Dear colleague,

At a fixed dose, a brighter LED leaves a radical-cured film at a lower conversion, provided that the radicals are lost in pairs and the rate coefficients are constant. I derive here the square-root law behind this failure of reciprocity and bound the error of its steady-state premise. I then add the reaction that continues in the dark, so that you can apply the result to a sample read after a delay.

## Premises and conventions

Consider a small volume element of an acrylate film at constant temperature and volume. The light has a single vacuum wavelength $\lambda$. Its local irradiance $I$, a power per area, is constant from time $t=0$ to the end of the exposure at $t=t_e$, so the dose is $D=It_e$. *Reciprocity* means that the conversion depends on $I$ and $t_e$ through the product $D$ alone.

Let $[M]$ be the molar concentration of unreacted double bonds, $[M]_0$ its initial value, and $X=1-[M]/[M]_0$ the conversion. Let $r$ be the molar concentration of chain radicals, with $r=0$ at $t=0$. The model has five premises.

**1. Absorption.** The photoinitiator has a Napierian (base $e$) absorption coefficient $a$, which is held constant: the model contains neither bleaching nor depletion. The initiator absorbs a power $aI$ per volume, and a mole of photons carries the energy $N_Ahc/\lambda$, where $N_A$ is the Avogadro constant, $h$ the Planck constant and $c$ the speed of light. The moles of photons absorbed per volume and time are therefore

$$I_a=\kappa I,\qquad \kappa=\frac{a\lambda}{N_Ahc}. \tag{1}$$

**2. Initiation.** An absorbed photon causes an initiation event with probability $\phi$, and each event gives two radicals that start chains at once. Radicals thus appear at the rate $2\phi I_a$.

**3. Propagation.** A radical adds a double bond with the rate coefficient $k_p$. The addition moves the radical to the new chain end and leaves $r$ unchanged. We count propagation as the sole consumer of double bonds, omitting the one taken up when each chain starts (the long-chain premise).

**4. Termination.** Radicals disappear in pairs, by combination or disproportionation. These events occur at the rate $k_tr^2$ per volume, and each removes two radicals. This convention defines $k_t$.

**5. Constant coefficients and no other loss.** The quantities $\phi$, $k_p$ and $k_t$ are independent of irradiance, conversion and chain length. There is no oxygen or other inhibitor, no trapping of radicals, and no transport between volume elements.

Premises 2, 4 and 5 give the radical balance, and premise 3 gives the polymerisation rate $R_p$:

$$\frac{dr}{dt}=2\phi I_a-2k_tr^2, \tag{2}$$

$$R_p=-\frac{d[M]}{dt}=k_p[M]\,r. \tag{3}$$

Divide Eq. (3) by $[M]$ and integrate from the start of the exposure. Since $[M]/[M]_0=1-X$, the logarithmic conversion $y$ is

$$y\equiv-\ln(1-X)=k_p\int_0^t r(t')\,dt'. \tag{4}$$

The film therefore records the time integral of the radical concentration, and the remaining task is to find $r(t)$.

## The square-root law

The right side of Eq. (2) vanishes when $r$ equals

$$r_s=\sqrt{\frac{\phi I_a}{k_t}}. \tag{5}$$

The two radicals made per initiation event cancel against the two lost per termination event. Equation (2) can now be written $dr/dt=2k_t(r_s^2-r^2)$. This rate is positive below $r_s$ and negative above it, so the steady state is stable.

For the moment I add the *steady-state premise*, that $r=r_s$ throughout the exposure. Substitution in Eq. (3) gives

$$\boxed{R_p=k_p[M]\sqrt{\frac{\phi I_a}{k_t}}} \tag{6}$$

By Eq. (1), the rate at a given $[M]$ is proportional to $\sqrt I$. If you define the termination coefficient by a radical loss rate $k_t'r^2$, then $k_t'=2k_t$ and the root reads $\sqrt{2\phi I_a/k_t'}$.

## Failure of reciprocity

With steady radicals, Eq. (4) gives $y_s=k_pr_st_e$ at the end of the exposure. Insert Eqs. (1) and (5), and then $t_e=D/I$:

$$\boxed{y_s=k_p\sqrt{\frac{\phi\kappa I}{k_t}}\;t_e=k_p\sqrt{\frac{\phi\kappa}{k_t}}\;\frac{D}{\sqrt I}} \tag{7}$$

At fixed dose the logarithmic conversion scales as $I^{-1/2}$. The conversion itself is $X_s=1-e^{-y_s}$, so the quantity you should plot against $I$ on logarithmic axes is $-\ln(1-X)$. Two exposures give the same conversion when they have the same $\sqrt I\,t_e$.

To reach a target conversion $X_*$, solve Eq. (7) for the dose:

$$D_*=-\frac{\ln(1-X_*)}{k_p}\sqrt{\frac{k_tI}{\phi\kappa}}. \tag{8}$$

The required dose grows as $I^{1/2}$, and the required time $D_*/I$ falls as $I^{-1/2}$.

The cause lies in the radical lifetime. The mean lifetime in the steady state is the concentration divided by the loss rate,

$$\tau=\frac{r_s}{2k_tr_s^2}=\frac{1}{2k_tr_s}=\frac{1}{2\sqrt{\phi\kappa k_tI}}. \tag{9}$$

Loss balances production, so $r_s=2\phi\kappa I\tau$, and Eq. (7) becomes $y_s=k_p\,(2\phi\kappa D)\,\tau$. The bracket is the total concentration of radicals generated, which the dose fixes. A brighter exposure makes the same number of radicals, but they meet one another sooner and each has less time to propagate.

## The error of the steady-state premise

Now drop the steady-state premise and keep premises 1 to 5. With $\rho=r/r_s$ and Eq. (9), the radical balance becomes $\tau\,d\rho/dt=1-\rho^2$. Separating the variables, with $\rho=0$ at $t=0$, gives $\operatorname{artanh}\rho=t/\tau$, that is,

$$r(t)=r_s\tanh(t/\tau). \tag{10}$$

The integral of $\tanh x$ is $\ln\cosh x$, and $k_pr_s\tau=k_p/(2k_t)$. Equation (4) then gives the logarithmic conversion at the moment the light goes off:

$$y_e=b\ln\cosh u,\qquad b=\frac{k_p}{2k_t},\qquad u=\frac{t_e}{\tau}=2D\sqrt{\frac{\phi\kappa k_t}{I}}. \tag{11}$$

In this notation the steady result is $y_s=bu$. From the definition of the hyperbolic cosine,

$$\ln\cosh u=u-\ln2+\ln\left(1+e^{-2u}\right).$$

For $u>0$ the last term lies between $0$ and $\ln2$, and hence

$$0<\frac{y_s-y_e}{y_s}<\frac{\ln2}{u}. \tag{12}$$

Equation (7) thus overestimates $y_e$ by a fraction that is small when the exposure lasts many radical lifetimes.

Because $u\propto I^{-1/2}$ at fixed dose, the chain rule applied to Eq. (11) gives the slope of your logarithmic plot:

$$\left(\frac{\partial\ln y_e}{\partial\ln I}\right)_D=-\frac{u\tanh u}{2\ln\cosh u}. \tag{13}$$

For $u\to\infty$ it tends to $-1/2$, as in Eq. (7). For $u\to0$, where $\tanh u\simeq u$ and $\ln\cosh u\simeq u^2/2$, it tends to $-1$.

## Reaction after the exposure

The radicals present at $t_e$ have the concentration $r_e=r_s\tanh u$ and continue to propagate. With $I_a=0$, Eq. (2) says that $1/r$ grows at the constant rate $2k_t$. At a time $s$ after the exposure,

$$r=\frac{r_e}{1+2k_tr_es}. \tag{14}$$

By Eq. (4), a dark interval $t_d$ adds $b\ln(1+2k_tr_et_d)$ to the logarithmic conversion. Here $2k_tr_e=(\tanh u)/\tau$, and Eqs. (9) and (11) give $u/\tau=4\phi\kappa k_tD$. Adding the dark term to $y_e$ and combining the logarithms, we obtain

$$y_d=b\ln\left(\cosh u+w\,\frac{\sinh u}{u}\right),\qquad w=4\phi\kappa k_tD\,t_d. \tag{15}$$

At fixed dose and fixed dark interval, $w$ is independent of the irradiance. Both $\cosh u$ and $(\sinh u)/u$ increase with $u>0$, since their power series have no negative coefficients, and $u$ decreases as $I$ rises. Therefore $y_d$ decreases as $I$ rises. This proves my opening statement from premises 1 to 5, without the steady-state premise and for any common delay before the reading.

## A model solder mask under an LED

Take the illuminated face of an acrylate solder mask, sealed against oxygen. Expose it at 395 nm to a dose of 300 mJ/cm², and read the conversion after a dark interval of 10 s. The material parameters are all assumed, so the results belong to this model film:

- initiator absorption coefficient $a$ = 50 cm⁻¹;
- initiation probability $\phi$ = 0.3;
- propagation coefficient $k_p$ = 1 m³ mol⁻¹ s⁻¹;
- termination coefficient $k_t$ = 100 m³ mol⁻¹ s⁻¹;
- initial double-bond concentration $[M]_0$ = 4000 mol/m³.

At 50 mW/cm², Eq. (1) gives $I_a$ = 8.25 mol m⁻³ s⁻¹, and Eq. (5) gives $r_s$ = 0.157 mol/m³. The table raises the irradiance twice by a factor of four at the same dose. The conversions $X_s$, $X_e$ and $X_d$ follow from Eqs. (7), (11) and (15) through $X=1-e^{-y}$.

| $I$ (mW/cm²) | $t_e$ (s) | $\tau$ (ms) | $u$ | $y_s$ | $X_s$ | $X_e$ | $X_d$ |
|---|---|---|---|---|---|---|---|
| 50 | 6 | 31.8 | 189 | 0.944 | 0.611 | 0.610 | 0.621 |
| 200 | 1.50 | 15.9 | 94.4 | 0.472 | 0.376 | 0.374 | 0.394 |
| 800 | 0.375 | 7.94 | 47.2 | 0.236 | 0.210 | 0.208 | 0.235 |

Each step halves $y_s$. The bound of Eq. (12) is largest in the last row, where it is 1.5 %. Every exposure generates 29.7 mol/m³ of radicals. The double bonds omitted under premise 3, one per radical, amount in the last row to 3.6 % of those consumed by propagation during the exposure.

Between the first and last rows, the slope of $\ln y$ against $\ln I$ is $-1/2$ for steady radicals. It is -0.504 when the build-up of the radicals is included, and -0.463 after the dark interval. In this film the build-up steepens the slope, while the delayed reading flattens it.

All three logarithmic conversions fall as the LED gets brighter, where reciprocity would give horizontal lines. The figure shows them against $I$ on logarithmic axes for the model film, at the fixed dose of 300 mJ/cm² and with a dark interval of 10 s for $y_d$. The curve of $y_e$ stays just below the straight line of $y_s$, whose slope is $-1/2$, while $y_d$ bends away above it, because the dark reaction supplies a growing share of the conversion as the exposure shortens.

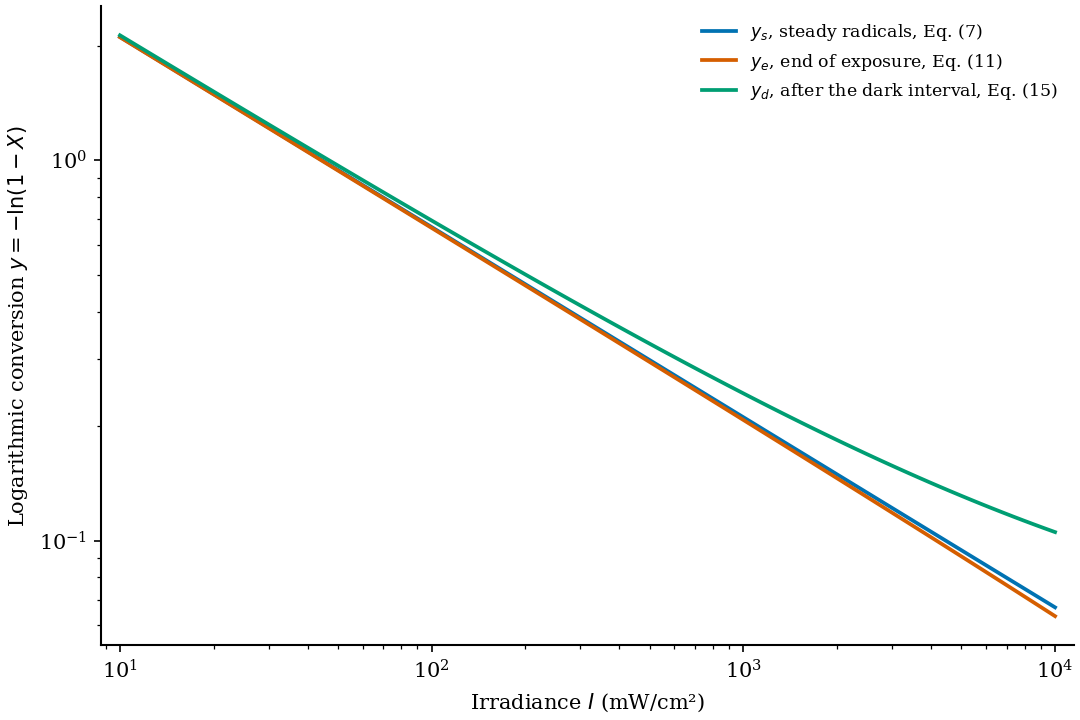

Finally, set a target conversion of $X_*$ = 0.5 at the end of the exposure. By Eq. (8) you need 220 mJ/cm², delivered in 4.40 s, at the lowest irradiance, and 881 mJ/cm², delivered in 1.10 s, at the highest. An LED sixteen times as bright shortens the exposure by a factor of four and requires four times the dose.